\section{Heat budget of a silicon nanoparticle from its temperature record}

A silicon particle of diameter 3 nm crystallises in an H$_2$-rich plasma at 200 Pa. Ions and hydrogen atoms recombine on its surface and heat it, and gas molecules cool it. This page infers the rates and energies of these processes from the statistics of the particle temperature $T_p(t)$.

\subsection{The record and the unknowns}

The data stand for the output of an event-by-event calculation. They are made up for this exercise and rounded as such output would be. The gas temperature is $T=400$ K, and $\vartheta=T_p-T$ is the excess temperature.

\begin{center}
\begin{tabular}{lcc}
quantity & value & standard uncertainty\\ \hline
mean excess $M$ & 183 K & 1 K\\
standard deviation $s$ & 76.8 K & 0.6 K\\
skewness $S$ & 1.10 & 0.03\\
decay time $\tau$ of the autocovariance & 8.5 µs & 0.1 µs
\end{tabular}
\end{center}

The skewness is the third central moment divided by $s^3$. Each statistic comes from its own run, so the four errors are independent.

The calculation follows these rules:
\begin{itemize}
\item Ion events come at random with constant rate $\lambda_i$, and each deposits the same energy $E$ at one instant.
\item Atom events come independently with constant rate $\lambda_a$, and each deposits $E_a$, half the bond energy of H$_2$. We take the assumed value $E_a=2.25$ eV.
\item Between events the particle loses heat by gas conduction alone. Its temperature is uniform and its heat capacity $C$ is constant. Latent heat of crystallisation is not booked.
\end{itemize}

Wanted are $\lambda_i$, $\lambda_a$, $E$, the particle potential $\phi$ and the thermal accommodation coefficient $\alpha$.

\subsection{Cooling and heating}

The gas is treated as pure H$_2$ in free-molecular flow, with mean speed $\bar c=\sqrt{8kT/(\pi m)}$ and $m=2.016$ amu. Molecules strike unit area at the rate $p\bar c/(4kT)$. A striking molecule carries on average $2kT$ of translational energy, because fast molecules strike more often. With its internal energy, for a constant ratio of heat capacities $\gamma$, the total is
\begin{equation}
2kT+\left(\frac{1}{\gamma-1}-\frac32\right)kT=\frac{\gamma+1}{2(\gamma-1)}\,kT .
\end{equation}
If the fraction $\alpha$ of the energy difference between surface and gas is exchanged, the heat loss per area is $h\vartheta$ with
\begin{equation}
h=\alpha\,\frac{p\,\bar c\,(\gamma+1)}{8T(\gamma-1)} .
\label{eq:h}
\end{equation}
We assume $\gamma=1.4$. For a sphere of radius $a$, density $\rho$ and specific heat $c_p$, the balance $C\dot\vartheta=-4\pi a^2h\vartheta$ gives exponential cooling with
\begin{equation}
\tau=\frac{C}{4\pi a^2h}=\frac{\rho c_p a}{3h},\qquad C=\frac{4\pi}{3}a^3\rho c_p .
\label{eq:tau}
\end{equation}

An ion event is the neutralisation of one proton by one electron. The potential is zero far away and $\phi<0$ at the particle. The ion starts at rest and gains $e|\phi|$, and the neutral atom leaves at rest. Electrons are Maxwellian with temperature $T_e$ and are collected as in orbital-motion-limited theory. Their number per interval of surface kinetic energy $w$ is then proportional to $w\,e^{-w/kT_e}$, whose mean energy is $2kT_e$. The calculation books this mean, so that
\begin{equation}
E=E_{\rm ion}+e|\phi|+2kT_e .
\label{eq:E}
\end{equation}
One ion event raises the temperature by $D$ and one atom event by $d$:
\begin{equation}
D=\frac{E}{C}=\frac{3E}{4\pi a^3\rho c_p},\qquad d=\frac{E_a}{C}.
\label{eq:jumps}
\end{equation}

With the fluxes $J_i=\lambda_i/(4\pi a^2)$ and $J_a=\lambda_a/(4\pi a^2)$, the time average of the balance is
\begin{equation}
J_iE+J_aE_a=hM .
\label{eq:steady}
\end{equation}
The mean alone cannot separate the two sources. The higher moments can, because large jumps weigh more in them.

\subsection{Moments of the temperature record}

At any moment $\vartheta$ is the sum of all past jumps, each reduced by $e^{-t/\tau}$ after a time $t$. For independent random events, Campbell's theorem gives
\begin{equation}
\ln\langle e^{u\vartheta}\rangle=\sum_{k=i,a}\lambda_k\int_0^\infty\left[\exp\!\left(uD_ke^{-t/\tau}\right)-1\right]dt ,
\end{equation}
with $D_i=D$ and $D_a=d$. The coefficient of $u^n/n!$ is the cumulant $\kappa_n$. Since $\int_0^\infty e^{-nt/\tau}dt=\tau/n$,
\begin{equation}
m_n\equiv n\kappa_n=\nu_iD^n+\nu_ad^n,\qquad \nu_k=\lambda_k\tau .
\label{eq:mn}
\end{equation}
Here $\nu_k$ is the mean number of events per cooling time. The first three cumulants are the mean, the variance and the third central moment, so the data supply
\begin{equation}
m_1=M,\qquad m_2=2s^2,\qquad m_3=3Ss^3 .
\label{eq:data}
\end{equation}
The autocovariance at lag $t'$ is $s^2e^{-t'/\tau}$ for both kinds of event. Its decay time is therefore the cooling time.

\subsection{Inversion}

Multiply one moment by $d$ and subtract it from the next. The atom terms cancel:
\begin{equation}
m_2-d\,m_1=\nu_iD(D-d),\qquad m_3-d\,m_2=\nu_iD^2(D-d).
\end{equation}
Write $B=m_2-d\,m_1$. The ratio gives $D$. The first relation then gives the ion part $\vartheta_i=\nu_iD$ of the mean excess, and the atom part is the rest:
\begin{equation}
D=\frac{m_3-d\,m_2}{B},\qquad \vartheta_i=\frac{B}{D-d},\qquad \vartheta_a=M-\vartheta_i .
\label{eq:inv}
\end{equation}
The event numbers follow as $\nu_i=\vartheta_i/D$ and $\nu_a=\vartheta_a/d$.

\subsection{Numbers}

\paragraph{Heat capacity.} We assume 50 atoms per nm$^3$, hence 707 atoms in the particle. They are treated as a harmonic Debye solid with the bulk Debye temperature $\Theta=645$ K (compiled value, Råsander 2015):
\begin{equation}
C=3Nk\,\frac{3}{x_D^3}\int_0^{x_D}\frac{x^4\,dx}{4\sinh^2(x/2)},\qquad x_D=\frac{\Theta}{T_{\rm ref}} .
\end{equation}
At the assumed reference temperature $T_{\rm ref}=600$ K this gives $C=0.173$ eV/K. The atom jump is $d=13.0$ K.

\paragraph{Jumps and rates.} Equations \eqref{eq:data} and \eqref{eq:inv} give $D=143$ K, $\vartheta_i=72.7$ K and $\vartheta_a=110$ K. The event numbers are $\nu_i=0.510$ and $\nu_a=8.46$. Division by $\tau$ gives $\lambda_i=0.0600$ and $\lambda_a=0.996$ per µs.

\paragraph{Energy and potential.} From \eqref{eq:jumps}, $E=CD=24.6$ eV. For a hydrogen atom with a fixed nucleus $E_{\rm ion}$ is half a hartree, 13.6 eV. With an assumed $kT_e=3$ eV, equation \eqref{eq:E} leaves $e|\phi|=4.99$ eV. If the charge is spread with spherical symmetry and the plasma does not screen it within distances of order $a$, the particle holds
\begin{equation}
Z=\frac{4\pi\varepsilon_0a|\phi|}{e}=5.2
\end{equation}
excess electrons on average.

\paragraph{Accommodation.} From \eqref{eq:tau}, $h=115$ W/(m$^2$ K). Equation \eqref{eq:h} with $\alpha=1$ would give 769 W/(m$^2$ K). The ratio is $\alpha=0.150$.

\subsection{How the data errors carry through}

Differentiate \eqref{eq:inv} at fixed $d$:
\begin{equation}
\delta D=\frac{\delta m_3-(D+d)\,\delta m_2+dD\,\delta m_1}{B},
\end{equation}
\begin{equation}
\delta\vartheta_i=\frac{\delta m_2-d\,\delta m_1-\vartheta_i\,\delta D}{D-d},\qquad
\frac{\delta\nu_i}{\nu_i}=\frac{\delta\vartheta_i}{\vartheta_i}-\frac{\delta D}{D}.
\end{equation}
The moments vary with the data as
\begin{equation}
\delta m_1=\delta M,\qquad \delta m_2=4s\,\delta s,\qquad \delta m_3=9Ss^2\,\delta s+3s^3\,\delta S ,
\end{equation}
and $\delta\vartheta_a=\delta M-\delta\vartheta_i$. Insert one uncertainty at a time and keep its sign until all steps are done. Errors in $D$ and $\vartheta_i$ share the same sources, so their final uncertainties must not be combined as if independent. The squares of the three separate contributions do add:

\begin{center}
\begin{tabular}{lcccc}
source & $\delta D$ (K) & $\delta\vartheta_i$ (K) & $\delta\vartheta_a$ (K) & $\delta\nu_i$\\ \hline
$M$ & $0.20$ & $-0.21$ & $1.21$ & $-0.002$\\
$s$ & $0.68$ & $1.04$ & $-1.04$ & $0.005$\\
$S$ & $4.33$ & $-2.43$ & $2.43$ & $-0.033$\\ \hline
combined & 4.39 & 2.66 & 2.91 & 0.033
\end{tabular}
\end{center}

In every column the skewness contributes more than the other two sources together, compared by squares. A better skewness is thus the first thing to ask of a new run.

The decay time enters the rates and $\alpha$, but not $D$ or $\nu_i$. For fixed $C$, $p$ and $T$,
\begin{equation}
\left(\frac{u_{\lambda_i}}{\lambda_i}\right)^2=\left(\frac{u_{\nu_i}}{\nu_i}\right)^2+\left(\frac{u_\tau}{\tau}\right)^2,\qquad
\frac{u_\alpha}{\alpha}=\frac{u_\tau}{\tau}.
\end{equation}
The rate $\lambda_a=\vartheta_a/(d\tau)$ obeys the first rule with $\vartheta_a$ in place of $\nu_i$. The energy and the potential share one uncertainty, $u_E=C\,u_D$. The results are:

\begin{center}
\begin{tabular}{lcc}
parameter & value & standard uncertainty\\ \hline
$\lambda_i$ (per µs) & 0.0600 & 0.0039\\
$\lambda_a$ (per µs) & 0.996 & 0.029\\
$E$ (eV) & 24.6 & 0.76\\
$|\phi|$ (V) & 4.99 & 0.76\\
$\alpha$ & 0.150 & 0.0018
\end{tabular}
\end{center}

These uncertainties cover the data, not the assumed parameters. An error $\delta E_a$ at fixed $C$ changes $d$, and differentiation of \eqref{eq:inv} with respect to $d$ gives
\begin{equation}
\delta E=\frac{\vartheta_a}{\vartheta_i}\,\delta E_a=1.52\;\delta E_a .
\end{equation}
The inferred $e|\phi|$ shifts by the same amount. An error in $kT_e$ shifts it by $-2\,\delta(kT_e)$.

\subsection{Steady heating or spikes?}

By \eqref{eq:steady}, ions supply the fraction $\vartheta_i/M=0.397$ of the heat. Their mean effect compares with a single jump as
\begin{equation}
\frac{\vartheta_i}{D}=\lambda_i\tau=\nu_i .
\end{equation}
When the interval $1/\lambda_i$ exceeds the cooling time, one jump is larger than the mean excess that the ions sustain, and spikes dominate the ion heating. Here the interval is 16.7 µs, and $\nu_i$ lies below 1 by more than five of its standard uncertainties. Atom events come several times per cooling time, and a single jump $d$ is smaller than $\vartheta_a$.

Size decides between the two regimes. Keep $J_i$, $J_a$, $E$, $\alpha$ and $\rho c_p$ fixed while $a$ changes. Then $M$ does not depend on $a$, the cooling time grows as $a$, and the jumps fall as $a^{-3}$. Since $\lambda_i\propto a^2$, we have $\nu_i\propto a^3$, and the change of regime lies at the radius
\begin{equation}
a_*=a\,\nu_i^{-1/3}=1.88\ \mathrm{nm},\qquad \frac{u_{a_*}}{a_*}=\frac{u_{\nu_i}}{3\nu_i}.
\end{equation}
Its uncertainty is 0.041 nm.

Radius $a$ is varied in the plot, while $J_i$, $E$, $\alpha$ and $\rho c_p$ keep their values for the particle of diameter 3 nm, in gas at 200 Pa and 400 K. The single ion jump $D$ falls steeply with size and meets the constant mean ion heating $\vartheta_i$ at $a_*$. The particle of this page lies to the left of the crossing, where one jump exceeds the mean.

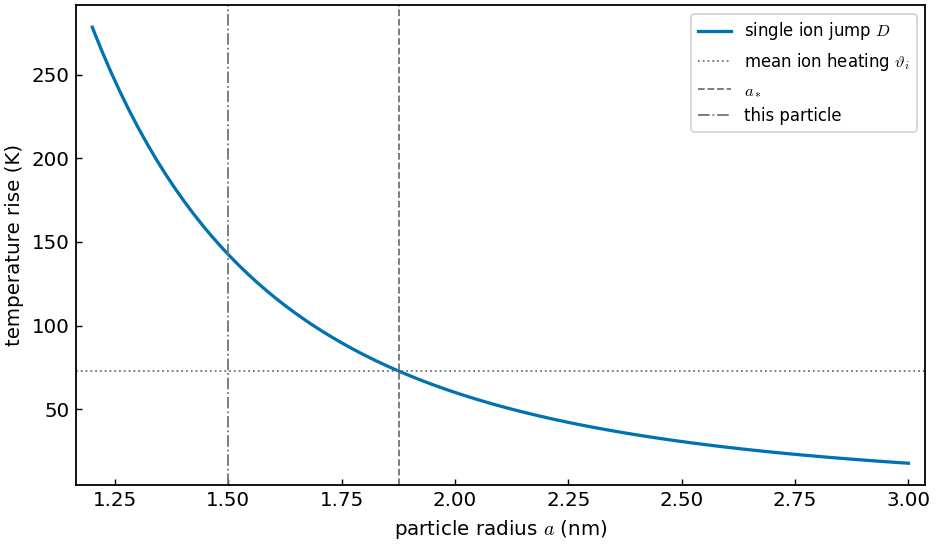

For crystallisation the spikes count through the rate law. Take a model ordering step with rate proportional to $e^{-E_b/kT_p}$ and an assumed barrier $E_b=1.5$ eV. An ion that arrives when the particle is at its mean temperature of 583 K lifts it to 726 K. At that peak the step runs 350 times as fast as at the mean temperature.